\section*{The pseudospectral least-squares operator and dealiasing}

\textbf{Problem.} Construct the least-squares operator that turns grid values into two-electron integrals. Find a condition under which it reproduces an integral, derive its error, and determine which index symmetries survive. Evaluate the result for a model of H$_2$ with grid points on the molecular axis.

\subsection*{Premises and conventions}

Atomic units are used: lengths are in bohr and energies in hartree. The scalar product is $\langle u|v\rangle=\int u\,v\,d^3r$.

\begin{enumerate}
\item The orbital basis $\chi_1,\dots,\chi_N$ is extended by $M-N$ dealiasing functions to a set $\phi_1,\dots,\phi_M$, with $\phi_m=\chi_m$ for $m\le N$. All these functions are real, continuous, bounded and square integrable. Their span is the extended span $\mathcal V$. The indices $m,n,l,s$ run from 1 to $N$, and $p,q$ from 1 to $M$.
\item The grid has $K$ points $\mathbf r_g$ with weights $w_g>0$, which form the diagonal matrix $w$. For a function $u$ we write $u(g)=u(\mathbf r_g)$ and collect these values in the column $\mathbf u$. The $K\times M$ matrix $R_{gp}=\phi_p(g)$ has rank $M$, which requires $K\ge M$.
\item The overlaps $T_{pq}=\langle\phi_p|\phi_q\rangle$ are evaluated analytically. The first $N$ rows of $T$ form the $N\times M$ matrix $S^{\mathrm{ext}}$, with $S^{\mathrm{ext}}_{mp}=\langle\chi_m|\phi_p\rangle$.
\end{enumerate}

The two-electron integrals, in chemists' notation, are
\begin{equation}
(mn|ls)=\iint\frac{\chi_m(\mathbf r)\chi_n(\mathbf r)\,\chi_l(\mathbf r')\chi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
They are unchanged by $m\leftrightarrow n$, by $l\leftrightarrow s$, and by the bra--ket exchange $mn\leftrightarrow ls$.

\subsection*{(a) Reduction to an overlap}

Integration over $\mathbf r'$ gives the potential of the pair density $\chi_l\chi_s$,
\begin{equation}
A_{ls}(\mathbf r)=\int\frac{\chi_l(\mathbf r')\chi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\end{equation}
Splitting this integral at $|\mathbf r-\mathbf r'|=1$ shows that $|A_{ls}|\le 2\pi\sup|\chi_l\chi_s|+\int|\chi_l\chi_s|\,d^3r$, which is finite by premise 1. Hence, for fixed $n,l,s$, the function $f=\chi_nA_{ls}$ is square integrable, and
\begin{equation}\label{eq:overlap}
(mn|ls)=\langle\chi_m|f\rangle .
\end{equation}
It remains to obtain this overlap from the grid values $\mathbf f$.

\subsection*{(b) The least-squares fit}

We fit $f$ on the grid by $\sum_pc_p\phi_p$, minimising
\begin{equation}
J(c)=(\mathbf f-Rc)^Tw\,(\mathbf f-Rc).
\end{equation}
Put $B=R^TwR$. For $c\ne0$, premise 2 gives $Rc\ne0$, so $c^TBc=\sum_gw_g(Rc)_g^2>0$. Thus $B$ is positive definite and invertible. Define
\begin{equation}\label{eq:fit}
\tilde c=B^{-1}R^Tw\,\mathbf f ,\qquad\text{so that}\qquad R^Tw\,(\mathbf f-R\tilde c)=0 .
\end{equation}
Insert $\mathbf f-Rc=(\mathbf f-R\tilde c)-R(c-\tilde c)$ into $J$. The cross term vanishes by \eqref{eq:fit}, leaving
\begin{equation}
J(c)=J(\tilde c)+(c-\tilde c)^TB\,(c-\tilde c).
\end{equation}
Therefore $\tilde c$ is the unique minimiser.

\subsection*{(c) The operator and the condition for exactness}

Replace $f$ in \eqref{eq:overlap} by its fit and integrate analytically:
\begin{equation}
\Big\langle\chi_m\Big|\sum_p\tilde c_p\phi_p\Big\rangle=(S^{\mathrm{ext}}\tilde c)_m=(S^{\mathrm{ext}}B^{-1}R^Tw\,\mathbf f)_m .
\end{equation}
This defines the $N\times K$ least-squares operator and the pseudospectral integral,
\begin{equation}\label{eq:Q}
\boxed{\;Q=S^{\mathrm{ext}}(R^TwR)^{-1}R^Tw,\qquad (mn|ls)_{\mathrm{PS}}=\sum_{g=1}^KQ_{mg}\,\chi_n(g)\,A_{ls}(g).\;}
\end{equation}
The matrix $Q$ does not depend on $n,l,s$, so one $Q$ serves for all integrals. Multiplying it by $R$ gives
\begin{equation}\label{eq:QR}
QR=S^{\mathrm{ext}}B^{-1}B=S^{\mathrm{ext}} .
\end{equation}
Any $v=\sum_pa_p\phi_p$ in $\mathcal V$ has the grid values $\mathbf v=Ra$, and so
\begin{equation}\label{eq:span}
(Q\mathbf v)_m=(S^{\mathrm{ext}}a)_m=\langle\chi_m|v\rangle\qquad(v\in\mathcal V).
\end{equation}
Taking $v=f$ proves that \emph{if $\chi_nA_{ls}$ lies in the extended span, then $(mn|ls)_{\mathrm{PS}}=(mn|ls)$ for every $m$}, on any grid and with any weights that satisfy premise 2.

\subsection*{(d) The error}

The $\phi_p$ are continuous and, by premise 2, linearly independent, so $T$ is invertible. Split a general $f$ into its orthogonal projection on $\mathcal V$ and a remainder $\rho$:
\begin{equation}\label{eq:split}
f=\sum_p\bar c_p\phi_p+\rho,\qquad \bar c=T^{-1}b,\qquad b_p=\langle\phi_p|f\rangle .
\end{equation}
Then $\langle\phi_p|\rho\rangle=b_p-(T\bar c)_p=0$ for all $p$. Since $\chi_m$ is one of the $\phi_p$, the remainder drops out of \eqref{eq:overlap}, and
\begin{equation}
(mn|ls)=(S^{\mathrm{ext}}\bar c)_m .
\end{equation}
On the grid, $\mathbf f=R\bar c+\boldsymbol\rho$. With \eqref{eq:QR},
\begin{equation}
(mn|ls)_{\mathrm{PS}}=(S^{\mathrm{ext}}\bar c)_m+(Q\boldsymbol\rho)_m .
\end{equation}
Subtraction gives the error,
\begin{equation}\label{eq:error}
\boxed{\;E_{mn,ls}\equiv(mn|ls)_{\mathrm{PS}}-(mn|ls)=\sum_{g=1}^KQ_{mg}\,\rho(g).\;}
\end{equation}
By \eqref{eq:fit}, the fitted coefficients are $\tilde c=\bar c+B^{-1}R^Tw\boldsymbol\rho$. The remainder is orthogonal to $\mathcal V$ in space, but its grid values can imitate a combination of the $\phi_p$ and so shift the coefficients. This is aliasing, and the error is the aliased image of $\rho$ under $Q$. The remainder must be distinguished from the residual $\mathbf f-R\tilde c$ of the fit, which $Q$ annihilates by \eqref{eq:fit}.

To bound the error, write each term of \eqref{eq:error} as $(Q_{mg}w_g^{-1/2})(w_g^{1/2}\rho(g))$ and apply the Cauchy--Schwarz inequality. Because
\begin{equation}
Qw^{-1}Q^T=S^{\mathrm{ext}}B^{-1}(R^TwR)B^{-1}(S^{\mathrm{ext}})^T=S^{\mathrm{ext}}B^{-1}(S^{\mathrm{ext}})^T,
\end{equation}
the result is
\begin{equation}\label{eq:bound}
|E_{mn,ls}|\le\Big[S^{\mathrm{ext}}B^{-1}(S^{\mathrm{ext}})^T\Big]_{mm}^{1/2}\,\Big[\sum_gw_g\,\rho(g)^2\Big]^{1/2}.
\end{equation}

\subsection*{(e) What the dealiasing functions remove}

Write $f=f_0+f_1+\rho$. Here $f_0$ is the orthogonal projection of $f$ on the orbital basis, and $f_1$ lies in $\mathcal V$ and is orthogonal to every $\chi_m$. Let $Q^0$ be the operator \eqref{eq:Q} built on the same grid without dealiasing functions, so that $M=N$. Its remainder is $f_1+\rho$, and \eqref{eq:error} gives its error as
\begin{equation}
E^0_{mn,ls}=(Q^0\mathbf f_1)_m+(Q^0\boldsymbol\rho)_m .
\end{equation}
For the extended operator, \eqref{eq:span} gives $(Q\mathbf f_1)_m=\langle\chi_m|f_1\rangle=0$. The dealiasing functions therefore remove the alias of $f_1$. They also replace $Q^0$ by $Q$ in the term with $\rho$, so an individual error can grow when functions are added, as part (g) demonstrates.

\subsection*{(f) Index symmetry}

Since $A_{ls}=A_{sl}$, equation \eqref{eq:Q} keeps the symmetry $l\leftrightarrow s$. The other indices enter in different ways: $m$ through $Q$, $n$ through a grid value, and the pair $ls$ through an analytic potential. The analytic integrals are symmetric and cancel in the differences
\begin{equation}\label{eq:asym}
\begin{aligned}
(mn|ls)_{\mathrm{PS}}-(nm|ls)_{\mathrm{PS}}&=E_{mn,ls}-E_{nm,ls},\\
(mn|ls)_{\mathrm{PS}}-(ls|mn)_{\mathrm{PS}}&=E_{mn,ls}-E_{ls,mn}.
\end{aligned}
\end{equation}
These errors come from the remainders of three functions, $\chi_nA_{ls}$, $\chi_mA_{ls}$ and $\chi_sA_{mn}$. Both differences vanish if all three lie in $\mathcal V$. Part (g) gives a case in which neither vanishes, which proves that \emph{the pseudospectral integral in general lacks both $m\leftrightarrow n$ and bra--ket symmetry}.

\subsection*{(g) Illustration: H$_2$ with six points on the axis}

The model has nuclei on the $z$ axis at an assumed separation $d=1.4$ bohr. All functions are normalised $s$ Gaussians centred on that axis,
\begin{equation}
\phi_p(\mathbf r)=\Big(\frac{2\zeta_p}{\pi}\Big)^{3/4}\exp\big(-\zeta_p|\mathbf r-Z_p\mathbf e_z|^2\big).
\end{equation}
The orbital basis $\chi_1,\chi_2$ has $Z_1=-d/2$, $Z_2=d/2$ and the assumed exponent $\alpha=0.4$ bohr$^{-2}$. The dealiasing functions $\phi_3,\phi_4,\phi_5$ are centred at $-d/2$, $d/2$ and $0$, with the assumed exponent $\beta=0.8$ bohr$^{-2}$. We compare the sets made of the first $M=2$, $4$ and $5$ functions.

The grid points lie on the axis at $z_g=(g-7/2)\Delta$, with $g=1,\dots,6$, $\Delta=1$ bohr and $w_g=1$. For $M=5$ the smallest eigenvalue of $B$ is $0.001534$. It is positive, so the columns of $R$ are independent and premise 2 holds for all three sets.

By the Gaussian product theorem, $\phi_p\phi_q$ is $T_{pq}$ times a unit Gaussian charge of exponent $\zeta_p+\zeta_q$ centred at $Z_{pq}$, where
\begin{equation}
T_{pq}=\Big(\frac{2\sqrt{\zeta_p\zeta_q}}{\zeta_p+\zeta_q}\Big)^{3/2}\exp\Big[-\frac{\zeta_p\zeta_q(Z_p-Z_q)^2}{\zeta_p+\zeta_q}\Big],\qquad Z_{pq}=\frac{\zeta_pZ_p+\zeta_qZ_q}{\zeta_p+\zeta_q}.
\end{equation}
A unit Gaussian charge of exponent $\kappa$ has, at distance $x$, the potential
\begin{equation}
U(\kappa,x)=\frac{\operatorname{erf}(\sqrt\kappa\,x)}{x},\qquad U(\kappa,0)=2\sqrt{\kappa/\pi}.
\end{equation}
The convolution of two such charges, with exponents $\kappa$ and $\kappa'$, is a unit Gaussian of exponent $\kappa\kappa'/(\kappa+\kappa')$. Their interaction energy is therefore $U$ at that exponent and at the distance between their centres. Hence
\begin{equation}
A_{ls}(g)=T_{ls}\,U\big(2\alpha,|z_g-Z_{ls}|\big),\qquad
b_p=T_{pn}T_{ls}\,U\Big(\frac{2\alpha(\zeta_p+\alpha)}{\zeta_p+3\alpha},|Z_{pn}-Z_{ls}|\Big),
\end{equation}
and the analytic integral is $(mn|ls)=b_m$.

The reflection $z\to-z$ maps the grid and each set of functions onto themselves and exchanges the orbital labels 1 and 2. Together with $l\leftrightarrow s$, it reduces the 16 pseudospectral integrals to six. Equation \eqref{eq:Q} gives, in hartree,
\begin{equation*}
\begin{array}{c|c|rrr|c}
mn|ls & \text{analytic} & E\ (M=2) & E\ (M=4) & E\ (M=5) & \text{PS}\ (M=5)\\ \hline
11|11 & 0.7136 & 0.1766 & -0.0010 & 0.0010 & 0.7147\\
22|11 & 0.5639 & 0.1082 & -0.1676 & -0.0242 & 0.5397\\
21|12 & 0.3258 & 0.0802 & -0.0983 & -0.0036 & 0.3222\\
12|11 & 0.4525 & 0.1051 & -0.1665 & -0.0231 & 0.4294\\
21|11 & 0.4525 & 0.1048 & -0.0008 & 0.0012 & 0.4537\\
11|12 & 0.4525 & 0.1053 & -0.1077 & -0.0130 & 0.4395
\end{array}
\end{equation*}
With $M=5$, each of the six errors is smaller in magnitude than without dealiasing. With $M=4$, the error of $(22|11)$ is larger in magnitude than without dealiasing, which is the growth allowed by part (e).

To check \eqref{eq:error}, take $(12|11)$ with $M=5$, so that $f=\chi_2A_{11}$. The remainder follows from \eqref{eq:split}. In atomic units,
\begin{equation*}
\begin{array}{c|rrr}
g & Q_{1g} & f(g) & \rho(g)\\ \hline
1 & 5.2673 & 0.003238 & -0.001111\\
2 & 0.1708 & 0.044507 & 0.000524\\
3 & 0.7671 & 0.201228 & 0.000573\\
4 & 0.9419 & 0.256049 & -0.005271\\
5 & -0.9619 & 0.125460 & 0.000352\\
6 & 4.2363 & 0.030650 & -0.002951
\end{array}
\end{equation*}
The sums are $\sum_gQ_{1g}f(g)=0.4294$ hartree and $\sum_gQ_{1g}\rho(g)=-0.0231$ hartree. The second equals the error in the first table, and its magnitude lies below the bound of $0.0430$ hartree given by \eqref{eq:bound}.

The aliasing behind \eqref{eq:error} can be seen by plotting the remainder $\rho$ of $f=\chi_2A_{11}$ along the molecular axis, for $M=5$ and $\Delta=1$ bohr, together with its alias $\sum_p(\tilde c_p-\bar c_p)\phi_p$. The remainder is orthogonal to $\mathcal V$ in space, but the fit sees only its six marked grid values and turns them into a nonzero function in $\mathcal V$. The overlap of this alias with $\chi_1$ is the error of $(12|11)_{\mathrm{PS}}$, $-0.0231$ hartree.

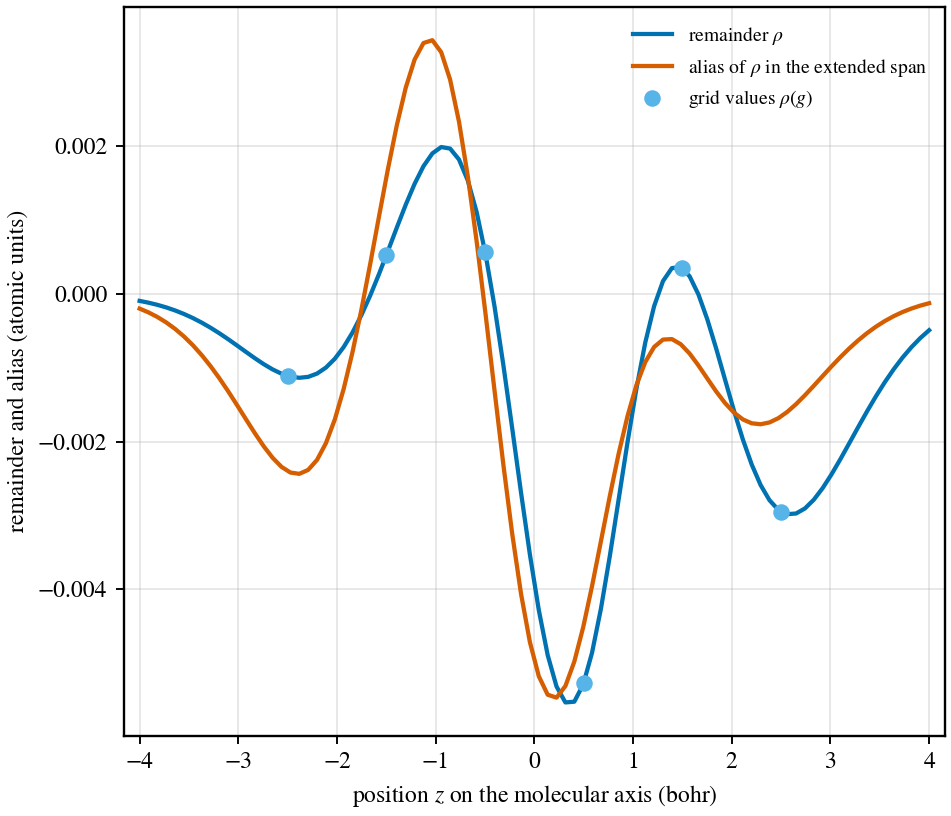

The integrals $(12|11)$, $(21|11)$ and $(11|12)$ share one analytic value. For $M=5$ the differences \eqref{eq:asym} are
\begin{equation}
\begin{aligned}
(12|11)_{\mathrm{PS}}-(21|11)_{\mathrm{PS}}&=-0.0243\ \text{hartree},\\
(12|11)_{\mathrm{PS}}-(11|12)_{\mathrm{PS}}&=-0.0101\ \text{hartree}.
\end{aligned}
\end{equation}
Both are nonzero, so in this model the pseudospectral integrals break both the $m\leftrightarrow n$ symmetry and the bra--ket symmetry.